CHEMICAL HAMILTONIAN APPROACH: THE PROJECTED INTRAMONOMER HAMILTONIAN

1. Premises and conventions

Atomic units are used: energies in hartree, lengths in bohr. The nuclei are clamped and the electrons are nonrelativistic.

P1. The nuclei are divided between two monomers, A and B. Their attraction potentials are v_A and v_B. With t = −½∇², the one-electron operators are

h_A = t + v_A,  h_B = t + v_B,  h = t + v_A + v_B.

The electron repulsion is g = 1/r₁₂. The nuclear repulsion is U = U_A + U_B + U_AB: within A, within B, and between them.

P2. The basis is a finite set of real spin orbitals χ_μ with square-integrable Laplacians. Each spatial function occurs with both spins and is assigned to one monomer, written μ∈A or μ∈B. The whole set is linearly independent. Hence the overlap matrix S_μν = ⟨χ_μ|χ_ν⟩ and its diagonal blocks S_A and S_B are positive definite and invertible.

P3. Ψ_A is an eigenvector of the Hamiltonian of isolated A in the space of all N_A-electron determinants built from the functions of A (full configuration interaction in the monomer basis). Its eigenvalue E_A includes U_A. The same holds for Ψ_B, N_B and E_B.

In ⟨f₁f₂|g|f₃f₄⟩, electron 1 carries f₁ and f₃, and electron 2 carries f₂ and f₄. A sum without a stated range runs over the whole dimer basis. Every formula for A has a partner with A and B exchanged.

2. Dual functions and projectors

Define the dual functions of the dimer basis and the operator P:

ξ_μ = Σ(ν) χ_ν (S⁻¹)_νμ,  P = Σ(μ) |χ_μ⟩⟨ξ_μ|.  (1)

Then ⟨ξ_μ|χ_ν⟩ = (S⁻¹S)_μν = δ_μν. The same construction within A gives, for μ∈A,

θ_μ = Σ(ν∈A) χ_ν (S_A⁻¹)_νμ,
P_A = Σ(μ,ν∈A) |χ_μ⟩ (S_A⁻¹)_μν ⟨χ_ν| = Σ(μ∈A) |χ_μ⟩⟨θ_μ|.  (2)

Here S_A⁻¹ means the inverse of the block S_A. Thus ⟨θ_μ|χ_ν⟩ = δ_μν for μ,ν∈A.

P_A is Hermitian because S_A⁻¹ is real and symmetric. It maps every function into the span of A's functions and leaves each of these unchanged, so P_A² = P_A. It is therefore the orthogonal projector on that span. By the same argument P is the orthogonal projector on the dimer span.

Apply ⟨ξ_σ| to P_A f, for any function f, and use ⟨ξ_σ|χ_μ⟩ = δ_σμ:

⟨ξ_σ|P_A f⟩ = ⟨θ_σ|f⟩ for σ∈A,
⟨ξ_σ|P_A f⟩ = 0 for σ∈B.  (3)

A function projected on A thus has no expansion coefficient on B, whatever the overlap between the monomers.

3. The Hamiltonian in the nonorthogonal basis

Let C†(f) create an electron in the spin orbital f. It is linear in f. Its adjoint C(f) annihilates the vacuum |0⟩, and the anticommutator is [C(f), C†(f′)]₊ = ⟨f|f′⟩. Set

c†_μ = C†(χ_μ),  d_μ = C(ξ_μ).

By the duality of ξ and χ,

[d_μ, c†_ν]₊ = δ_μν,  [c†_μ, c†_ν]₊ = 0,  [d_μ, d_ν]₊ = 0.  (4)

So d_μ removes χ_μ from a determinant of basis functions and gives zero if χ_μ is absent. It is the adjoint of c†_μ for all μ if and only if S is the unit matrix.

Take an orthonormal basis φ_p of the dimer span, with e_p = C(φ_p). The Hamiltonian restricted to the determinants of this span is

H = U + Σ(p,q) ⟨φ_p|h|φ_q⟩ e†_p e_q + ½ Σ(p,q,m,n) ⟨φ_pφ_q|g|φ_mφ_n⟩ e†_p e†_q e_n e_m.  (5)

"Full Hamiltonian" below means this Hermitian operator.

Two identities change the basis. First, Σ(p) e†_p ⟨φ_p|f⟩ = C†(Pf) = Σ(σ) c†_σ ⟨ξ_σ|f⟩, by (1). Second, φ_q = Σ(μ) ξ_μ ⟨χ_μ|φ_q⟩ gives e_q = Σ(μ) ⟨φ_q|χ_μ⟩ d_μ, and therefore Σ(q) |φ_q⟩ e_q = Σ(μ) |χ_μ⟩ d_μ. Use the first on each bra index of (5) and the second on each ket index:

H = U + Σ(σ,μ) ⟨ξ_σ|h|χ_μ⟩ c†_σ d_μ + ½ Σ(σ,τ,μ,ν) ⟨ξ_σξ_τ|g|χ_μχ_ν⟩ c†_σ c†_τ d_ν d_μ.  (6)

Every ket in (6) consists of original basis functions. Each term can therefore be assigned by the monomer labels of its ket.

4. Sorting and projecting

For μ∈A write hχ_μ = h_Aχ_μ + v_Bχ_μ. The first part is intramonomer and the second is intermonomer. A two-electron ket χ_μχ_ν is intramonomer if both indices belong to the same monomer, and intermonomer otherwise. Collect the intermonomer terms, unchanged, in

V = U_AB + Σ(σ) Σ(μ∈A) ⟨ξ_σ|v_B|χ_μ⟩ c†_σ d_μ + Σ(σ) Σ(μ∈B) ⟨ξ_σ|v_A|χ_μ⟩ c†_σ d_μ
  + ½ Σ(σ,τ) Σ′(μ,ν) ⟨ξ_σξ_τ|g|χ_μχ_ν⟩ c†_σ c†_τ d_ν d_μ.  (7)

The primed sum runs over ordered pairs with one index in each monomer.

Now split each intramonomer ket into its part inside the monomer's own space and a remainder. For μ,ν∈A, with Q_A = P_A(1)P_A(2),

h_Aχ_μ = P_A h_Aχ_μ + (1 − P_A) h_Aχ_μ,
gχ_μχ_ν = Q_A gχ_μχ_ν + (1 − Q_A) gχ_μχ_ν.  (8)

The remainders are orthogonal to every function, or pair of functions, of A. They contribute to no matrix element of the isolated monomer in its own basis.

Insert the projected parts into (6) and apply (3) once for each electron. The creation indices are then confined to A, and ξ is replaced by θ. With U_A included, the result is

H_A = U_A + Σ(σ,μ∈A) ⟨θ_σ|h_A|χ_μ⟩ c†_σ d_μ
  + ½ Σ(σ,τ,μ,ν∈A) ⟨θ_σθ_τ|g|χ_μχ_ν⟩ c†_σ c†_τ d_ν d_μ.  (9)

This is the projected intramonomer Hamiltonian of A. Its coefficients contain no integral over a function or nucleus of B. The remainders give

Δ_A = Σ(σ) Σ(μ∈A) ⟨ξ_σ|(1 − P_A)h_A|χ_μ⟩ c†_σ d_μ
  + ½ Σ(σ,τ) Σ(μ,ν∈A) ⟨ξ_σξ_τ|(1 − Q_A)g|χ_μχ_ν⟩ c†_σ c†_τ d_ν d_μ.  (10)

Every term of (6) has now been counted once, so

H = H_CHA + Δ,
H_CHA = H⁰ + V,  H⁰ = H_A + H_B,  Δ = Δ_A + Δ_B.  (11)

The chemical Hamiltonian approach (CHA) is defined by dropping Δ when the wave function is determined. None of h, g and the projectors changes a spin. Each operator in (11) therefore conserves the electron number N and the spin projection M_S.

5. The product of monomer states is a right eigenvector of H⁰

Write Ψ_A = X_A|0⟩, where X_A is a homogeneous polynomial of degree N_A in the c†_μ with μ∈A. Likewise Ψ_B = X_B|0⟩. The antisymmetrised product is, up to normalisation,

Ψ⁰ = X_A X_B|0⟩.

It is not zero. Distinct pairs of monomer determinants give distinct dimer determinants, and these are linearly independent by P2.

Step 1: H_A acts on Ψ_A as the isolated monomer does. Repeat Section 3 with A's nuclei and functions alone. The Hamiltonian obtained is (9) with each d_μ replaced by C(θ_μ). Both d_μ and C(θ_μ) annihilate the vacuum, and both have the anticommutator δ_μν with c†_ν for μ,ν∈A. The action on X_A|0⟩ is found by moving the annihilators to the right until they reach the vacuum, which uses these two facts and nothing else. The two results coincide, and P3 gives

H_A X_A|0⟩ = E_A X_A|0⟩.  (12)

Step 2: H_A does not act on B's electrons. By (4), c†_ν with ν∈B anticommutes with every c†_σ and d_μ in (9), because all their indices lie in A. Each term of (9) has an even number of such factors, so it commutes with c†_ν. Hence

H_A X_B = X_B H_A,  H_B X_A = X_A H_B.  (13)

Step 3: combine. Exchanging the two polynomials gives X_A X_B = ±X_B X_A, with the sign (−1)^(N_A N_B). Then

H_AΨ⁰ = ±X_B H_A X_A|0⟩ = ±E_A X_B X_A|0⟩ = E_AΨ⁰,
H_BΨ⁰ = X_A H_B X_B|0⟩ = E_BΨ⁰.

Adding the two lines,

H⁰Ψ⁰ = (E_A + E_B)Ψ⁰.  (14)

The proof used P1 to P3 and no expansion in the overlap. It holds at every geometry at which the basis is linearly independent, for every pair of monomer eigenstates, and for every division of the electrons between A and B.

6. What the dropped term does

Remove the nuclei and electrons of B but keep its functions as ghost functions. Then v_B = 0 and U_B = U_AB = 0. Each remaining term of H_B, Δ_B and V contains an annihilator with an index in B, which gives zero on Ψ_A. By (11) and (12),

H_CHAΨ_A = E_AΨ_A,  HΨ_A = E_AΨ_A + Δ_AΨ_A.  (15)

Under H_CHA the ghost functions leave this state and its eigenvalue unchanged.

For the full Hamiltonian, let Ψ_A be the normalised monomer ground state. An expectation value does not depend on functions absent from the state, so ⟨Ψ_A|H|Ψ_A⟩ = E_A. By (15), Δ_AΨ_A is then orthogonal to Ψ_A. If it is not zero, Ψ_A is not an eigenvector of H. The variational principle then puts the lowest eigenvalue of H strictly below E_A.

This lowering is the basis-set superposition error of the monomer. Equation (15) identifies Δ_A as its source.

7. H_CHA is in general not Hermitian

Since H is Hermitian, (11) gives

H_CHA − H_CHA† = Δ† − Δ.  (16)

For one electron, with μ∈A and ν∈B, the two transposed elements of Δ are

⟨χ_ν|Δ|χ_μ⟩ = ⟨χ_ν|(1 − P_A)h_A|χ_μ⟩,
⟨χ_μ|Δ|χ_ν⟩ = ⟨χ_μ|(1 − P_B)h_B|χ_ν⟩.

The first measures the remainder of A and the second that of B, and the premises do not make them equal. For two electrons, a ket with both functions on A is projected, whereas a ket with one function on each monomer is not. Sections 9 and 10 prove a nonzero asymmetry of this second kind.

Left and right eigenvectors must therefore be distinguished. Let Ψ′ be another product of monomer eigenstates with the same N, and let E′ be its eigenvalue in (14). Then ⟨Ψ⁰|H⁰|Ψ′⟩ = E′⟨Ψ⁰|Ψ′⟩. If ⟨Ψ⁰| were a left eigenvector with eigenvalue E_A + E_B, the same element would equal (E_A + E_B)⟨Ψ⁰|Ψ′⟩. So it is no such eigenvector whenever Ψ⁰ overlaps a product of different energy.

8. The energy

Work in a sector of fixed N and M_S. The CHA wave function is a right eigenvector of H_CHA, normalised to one:

H_CHAΨ = ΛΨ,  ⟨Ψ|Ψ⟩ = 1.  (17)

The energy is defined as the expectation value of the full Hamiltonian in this state. By (11) and (17),

E = ⟨Ψ|H|Ψ⟩ = Λ + ⟨Ψ|Δ|Ψ⟩.  (18)

E is real because H is Hermitian. The interaction energy is E − E_A − E_B, with each monomer in its own basis.

To compare E with Λ, let Φ_k be orthonormal eigenvectors of H in the sector, with eigenvalues W₀ ≤ W₁ ≤ …. Equations (11) and (17) give (H − Λ)Ψ = ΔΨ. Projection on Φ_k yields

(W_k − Λ)⟨Φ_k|Ψ⟩ = ⟨Φ_k|Δ|Ψ⟩.

Suppose that ⟨Φ₀|Ψ⟩ ≠ 0 and that Λ ≠ W_k for k > 0. The equation for k = 0 reads

Λ − W₀ = −⟨Φ₀|Δ|Ψ⟩ / ⟨Φ₀|Ψ⟩.  (19)

Insert the equations for k > 0 into E − W₀ = Σ(k) (W_k − W₀)|⟨Φ_k|Ψ⟩|²:

E − W₀ = Σ(k>0) (W_k − W₀) |⟨Φ_k|Δ|Ψ⟩|² / |W_k − Λ|² ≥ 0.  (20)

Thus E is bounded below by W₀, and it equals W₀ when Ψ = Φ₀. The eigenvalue Λ contains a term linear in Δ. It is shifted by −⟨Φ₀|Δ|Φ₀⟩ even when the wave function is unchanged, Ψ = Φ₀.

9. Triplet H₂ in a minimal basis

Two protons lie a distance R apart. Each carries one normalised real s function, a on A and b on B, and the two are mirror images. Define

s = ⟨a|b⟩,  ε = ⟨a|h_A|a⟩,
u = ⟨a|v_B|a⟩,  w = ⟨b|v_B|a⟩ = ⟨b|v_A|a⟩,
J = ⟨ab|g|ab⟩,  K = ⟨ab|g|ba⟩.

The two forms of w are equal by the mirror symmetry. For each spin P_A = |a⟩⟨a|, and the neutral monomers have E_A = E_B = ε. The dual functions (1) are

ξ_a = (a − sb)/(1 − s²),  ξ_b = (b − sa)/(1 − s²).

The one-electron remainder in (8) is r_A = h_A a − εa. It obeys ⟨a|r_A⟩ = 0, and its overlap with b is

ρ = ⟨b|r_A⟩ = ⟨b|t|a⟩ + w − εs.  (21)

Hence ⟨ξ_a|r_A⟩ = −sρ/(1 − s²) and ⟨ξ_b|r_A⟩ = ρ/(1 − s²). By symmetry ⟨a|r_B⟩ = ρ.

The triplet state. The sector N = 2, M_S = 1 contains a single determinant,

Ψ⁰ = c†_a↑ c†_b↑|0⟩,  ⟨Ψ⁰|Ψ⁰⟩ = 1 − s².

Each operator in (11) therefore multiplies Ψ⁰ by a number. For H⁰ that number is 2ε, by (14).

A one-electron operator Σ m_σμ c†_σ d_μ multiplies Ψ⁰ by m_aa + m_bb. Its off-diagonal terms would create an occupied spin orbital a second time and give zero. For V, both diagonal coefficients equal ⟨ξ_a|v_B|a⟩ = (u − sw)/(1 − s²).

In the two-electron part of (7), the two ordered pairs contribute equally and cancel the factor ½. What remains is ⟨ξ_aξ_b − ξ_bξ_a|g|ab⟩. Expanding the duals gives ξ_aξ_b − ξ_bξ_a = (ab − ba)/(1 − s²), so this term is (J − K)/(1 − s²). With U_AB = 1/R,

Λ = 2ε + 1/R + (2u − 2sw + J − K)/(1 − s²).  (22)

The two-electron part of Δ needs two electrons on one monomer and gives zero on Ψ⁰. Its one-electron part has both diagonal coefficients equal to ⟨ξ_a|r_A⟩. Equation (18) becomes

E = Λ − 2sρ/(1 − s²).  (23)

The sector is one-dimensional, so the sum in (20) is empty and E = W₀. Replacing a by a + xb leaves Ψ⁰ unchanged for any x, because c†_b↑ c†_b↑ = 0. The electron of A thus gains nothing from the function of B. The last term of (23) belongs to the energy of the unrelaxed product: E contains it and Λ omits it. If a is an eigenfunction of h_A, then r_A = 0 and Λ = E.

The atom with a ghost function. Here b is empty and can be used. Take the orthonormal pair a and (b − sa)/√(1 − s²). In it, h_A has the off-diagonal element ρ/√(1 − s²) and the diagonal elements ε and

ε′ = (⟨a|t|a⟩ + u − 2sρ − s²ε)/(1 − s²).

This uses ⟨b|h_A|b⟩ = ⟨a|t|a⟩ + u and ⟨b|h_A|a⟩ = ρ + εs. The lower eigenvalue is

ε_G = (ε + ε′)/2 − √[(ε′ − ε)²/4 + ρ²/(1 − s²)].  (24)

It lies below ε whenever ρ ≠ 0, as Section 6 requires.

The asymmetry. On the one-dimensional triplet sector H_CHA is a real number. Its non-Hermitian character shows in the sector M_S = 0 of the same basis. Take

D₁ = c†_a↑ c†_a↓|0⟩,  D₂ = c†_a↑ c†_b↓|0⟩.

On D₁, both one-electron remainders and the two-electron remainder of A act. On D₂, the remainders r_A and r_B act and there is no two-electron remainder. With ⟨a|r_A⟩ = 0,

⟨D₂|Δ|D₁⟩ = ρ + η,  ⟨D₁|Δ|D₂⟩ = ρ,
η = ⟨ab|g|aa⟩ − s⟨aa|g|aa⟩.

By (16),

⟨D₂|H_CHA|D₁⟩ − ⟨D₁|H_CHA|D₂⟩ = −η.  (25)

10. Numerical illustration

Assume as the model basis one Gaussian per atom, a = (2γ/π)^(3/4) exp(−γr²), with r measured from A, and its mirror image b.

The densities a² and b² are unit Gaussian charges of exponent 2γ. Completing the square shows that ab is s times such a charge at the bond midpoint, with s = exp(−γR²/2). By Gauss's law, a unit Gaussian charge of exponent p has at distance x the potential

F(p, x) = erf(x√p)/x,  F(p, 0) = 2√(p/π).

The convolution of two Gaussians of exponent 2γ has exponent γ. Two such charges a distance x apart therefore repel with energy F(γ, x). The Coulomb integrals follow:

u = −F(2γ, R),  w = −sF(2γ, R/2),
J = F(γ, R),  K = s²F(γ, 0),
η = s[F(γ, R/2) − F(γ, 0)].

Since erf(y) < 2y/√π for y > 0, η is negative at every R > 0. By (25), H_CHA is then not Hermitian.

For the kinetic integral, use ⟨b|t|a⟩ = ½∫∇a·∇b d³r. The midpoint Gaussian has mean square radius 3/(4γ), so

⟨b|t|a⟩ = 2γ²s[3/(4γ) − R²/4] = (γ/2)(3 − γR²)s.

Setting R = 0 gives ⟨a|t|a⟩ = 3γ/2. Hence ε = 3γ/2 − 2√(2γ/π). Choose the exponent that minimises ε. The condition 3/2 − √(2/(πγ)) = 0 gives

γ = 8/(9π) = 0.2829 bohr⁻²,  ε = −4/(3π) = -0.42441 hartree.

At R = 3 bohr the overlap is s = 0.27992. The integrals, in hartree, are

⟨b|t|a⟩ = 0.01796
u = -0.33286
w = -0.16599
J = 0.32533
K = 0.04703
ρ = -0.02922
η = -0.02976

Equations (14), (22) and (23) then give for the model triplet, in hartree:

Eigenvalue of H⁰: 2ε = -0.84883
Contribution of V: Λ − 2ε = 0.01379
Eigenvalue of H_CHA: Λ = -0.83503
Contribution of Δ: −2sρ/(1 − s²) = 0.01775
Energy: E = -0.81728
Interaction energy: E − 2ε = 0.03155

For one atom with the ghost function at the same distance, (24) gives a superposition error ε_G − ε = −0.00160 hartree under the full Hamiltonian. Under H_CHA the atomic eigenvalue stays at ε, by (15).

In the triplet that ghost function is occupied by an electron of the same spin, and the wave function is the same with and without Δ. The interaction is repulsive. The contribution of Δ makes up 56 percent of it and exceeds that of V. The eigenvalue Λ omits this contribution, while the expectation value (18) retains it and equals the full configuration interaction energy of the triplet in this basis.

The contributions of V and Δ cross a little below R = 3 bohr when they are plotted with their sum, the interaction energy, against the distance at fixed γ = 0.2829 bohr⁻². Beyond the crossing the contribution of V dies away faster, so the eigenvalue Λ misses most of the repulsion there. The superposition error ε_G − ε of one atom, drawn for comparison, is negative over the whole range shown, whereas the contribution of Δ to the triplet is positive.

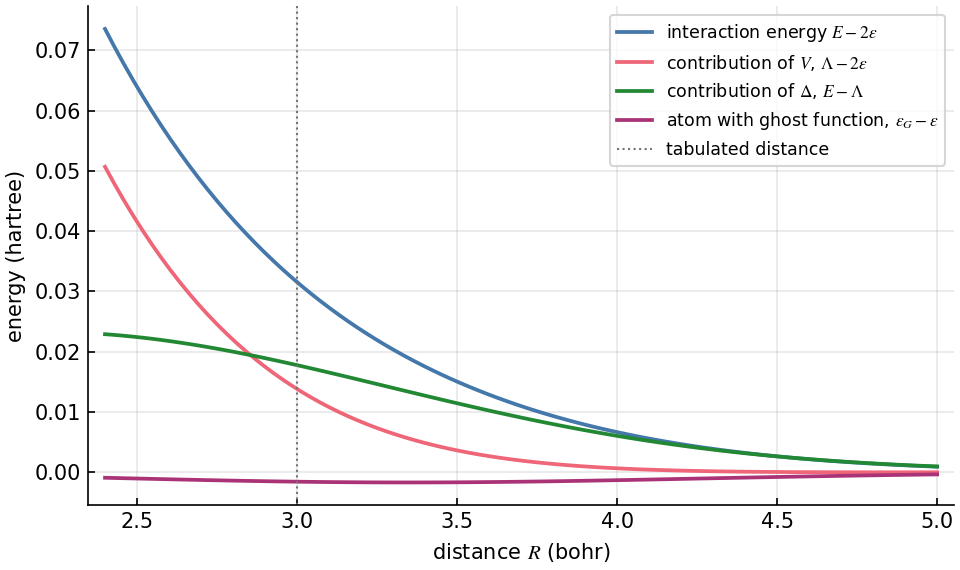

